Appendix. The f quantum defect of cesium from Landau–Zener ramps at |m| = 3

1. Problem

A cesium atom in a Rydberg state with |m| = 3 is taken through one avoided crossing of its Stark map by a field that rises at a constant rate r. The atom starts in the uppermost level of the manifold n = 18, which meets the lowest level of the manifold n + 1. The ramp runs from 980 V/cm to 1040 V/cm. The signal S is the number of atoms found afterwards in the initial parabolic state, divided by the number of atoms prepared. An unknown fraction A of the atoms in that state is detected, the same for all ramps.

The following readings were made for this exercise and rounded as data are.

r in V/(cm ns)     S
1.0     0.258
1.5     0.384
2.0     0.481
3.0     0.594
5.0     0.695

Each S has an independent standard error σ = 0.004, rounding included. The scale of r, common to all ramps, has a relative standard error of 2%. Sought are A, the magnitude of the f defect δ, the gap at the crossing, and their errors.

2. Model

The potential energy of the electron in the field F is +eFz. Parabolic states are labelled by n₁, n₂ and m, with n = n₁ + n₂ + |m| + 1 and k = n₁ − n₂. To first order in F their hydrogenic energies are

E = −Eₕ/(2n²) + (3/2) n k e a₀ F.

Further premises are:
– Electron spin is left out, and atoms don't decay during the ramp.
– The defect δ of l = 3 is small and the same for both manifolds, and defects of higher l are set to zero. States with l < 3 don't occur at |m| = 3.
– Near the core the radial functions of both manifolds have the same shape and sign, with amplitudes proportional to n^(−3/2).
– Two levels suffice at the crossing.

Expanding −Eₕ/[2(n − δ)²] to first order in δ gives the shift −Eₕδ/n³ of an f state. With the amplitude premise, the coupling of two parabolic states is

V = −Eₕ δ (n n′)^(−3/2) ⟨n k m|n 3 m⟩⟨n′ 3 m|n′ k′ m⟩.

3. Overlaps and coupling

Take m = 3; m = −3 gives the same |V|. The hydrogenic manifold is the product space of two angular momenta j = (n − 1)/2, whose sum is the orbital angular momentum. Parabolic states are products with projections (m ± k)/2, so the overlaps are Clebsch–Gordan coefficients up to a phase, which drops out of |V|.

The state l = m = 3 is annihilated by the raising operator of the total angular momentum. For its squared components c² this requires

c²(n₁ + 1, n₂ − 1)/c²(n₁, n₂) = n₂(n₁ + 4)/[(n₁ + 1)(n₂ + 3)].

The normalised solution is

c² = [7!/(3!)²] (n₁+1)(n₁+2)(n₁+3)(n₂+1)(n₂+2)(n₂+3) / [n(n²−1)(n²−4)(n²−9)].

The upper edge of manifold n has n₂ = 0 and k = n − 4, hence c² = (7!/3!)/[n(n+1)(n+2)(n+3)]. The lower edge of manifold n + 1 has n₁ = 0 and k′ = −(n − 3), and its c² follows by replacing n with n + 1. Therefore |V| = |δ| v, with

v = Eₕ (7!/3!) / {(n+1)(n+2)(n+3) √[n(n+4)] [n(n+1)]^(3/2)}.

4. Passage

The energy difference of the two uncoupled levels changes with field at the rate

D = (3/2)[n(n − 4) + (n + 1)(n − 3)] e a₀ = (3/2)(2n² − 6n − 3) e a₀,

here 805.5 e a₀. The diagonal core shifts don't depend on F and leave D unchanged. The linear hydrogenic energies cross at 1010 V/cm, inside the ramp. The next crossings of these two levels with members of the other manifold lie at 1082 and 1087 V/cm, beyond its end.

At the crossing the two-level matrix has eigenvalues ±|V| about the common energy, so the gap is g = 2|V|. For a linear passage that begins and ends far from the crossing, the Landau–Zener theorem gives the probability of staying in the initial parabolic state:

P = exp[−2πV²/(ħ|d(E₁ − E₂)/dt|)] = exp(−β/r), β = 2πV²/(ħD).

The prefactor can be checked at small V. With α = |d(E₁ − E₂)/dt|, the first-order loss is (V²/ħ²)|∫exp[iαt²/(2ħ)]dt|² = 2πV²/(ħα), the first term of 1 − P.

5. Inversion

Since S = A exp(−β/r), the quantities y = ln S and x = 1/r obey the straight line y = ln A − βx. To first order the error of y is σ/S, so each reading has the weight w = S²/σ², held fixed in the fit. Let x̄ and ȳ be weighted means and Q = Σw(x − x̄)². Minimising χ² = Σw(y − ln A + βx)² gives

β = −Σw(x − x̄)y/Q, ln A = ȳ + βx̄.

The readings yield β = 1.251 V/(cm ns) and A = 0.896. The minimum is χ² = 3.2. Five readings less two parameters leave 3 degrees of freedom, so the expected value for normal errors is 3.

The coupling follows from β, and the defect from the coupling:

g = 2√[ħDβ/(2π)], |δ| = g/(2v).

The gap thus needs the slope D but not the overlaps, which enter when g is converted to δ. Because β contains δ², these data don't fix the sign of δ.

6. Errors

Independent errors of y have variance 1/w. As β is linear in y,

σ_β² = Σ[w(x − x̄)/Q]²/w = 1/Q.

The covariance of ȳ and β is proportional to Σw(x − x̄) = 0, hence

σ²(ln A) = 1/Σw + x̄²/Q, cov(ln A, β) = x̄/Q.

The covariance is positive: an overestimated A goes with an overestimated β. Numerically σ_β = 0.017 V/(cm ns) and σ_A = Aσ(ln A) = 0.007.

If all rates are multiplied by 1 + ε, the fitted β is multiplied by 1 + ε and A stays the same. Both g and |δ| vary as √β, which halves relative errors. With σ_ε the standard error of the scale, independent of the readings,

σ_δ/|δ| = σ_g/g = ½√[(σ_β/β)² + σ_ε²].

The readings contribute 0.67% and the rate scale 1.0%, so the scale is the larger source.

An assumption about A carries through as well. Forcing A = 1 changes the fit to β₁ = −Σwxy/Σwx². The normal equations of the two-parameter fit turn this into

β₁ = β − ln A · Σwx/Σwx².

Here |δ| would come out 8.4% too large relative to the two-parameter fit, more than the combined standard error of 1.2%.

Forcing A = 1 replaces the line ln A − βx by −β₁x, with β₁ = 1.470 V/(cm ns); both lines are plotted with the readings as ln S against x = 1/r. The line with free A follows the readings. The forced line has to pass through the origin and is steeper, so that it runs above the readings of the two fastest ramps and below that of the slowest.

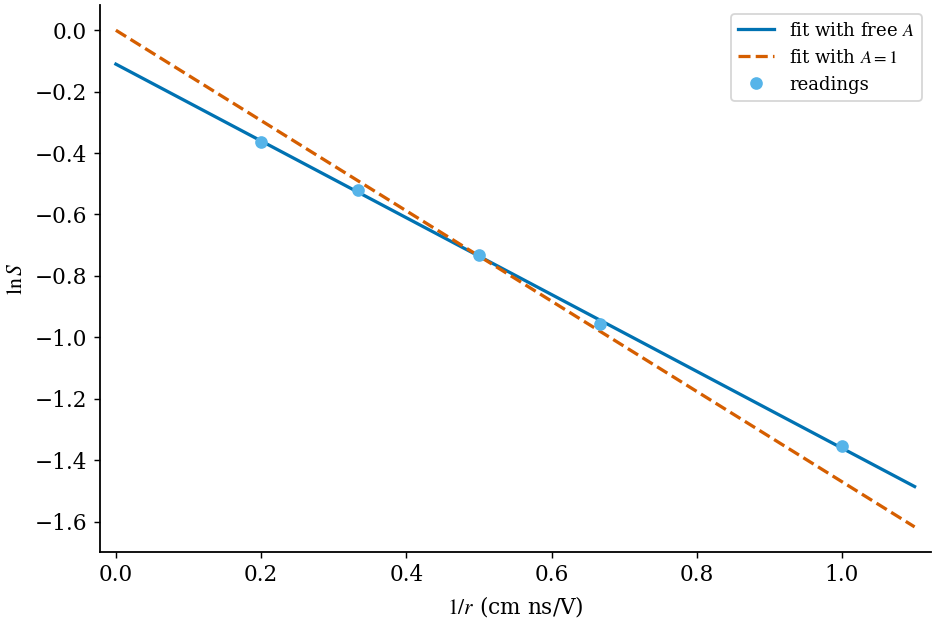

7. Result

Detected fraction: A = 0.896 ± 0.007
Gap: g/h = 361 ± 4 MHz
f defect: |δ| = 0.0328 ± 0.0004

In field units the gap is g/D = 0.35 V/cm. Both ends of the ramp lie more than fifty times this distance from the crossing, as the use of the Landau–Zener formula requires. The values belong to the readings made for the exercise and hold under the premises of section 2.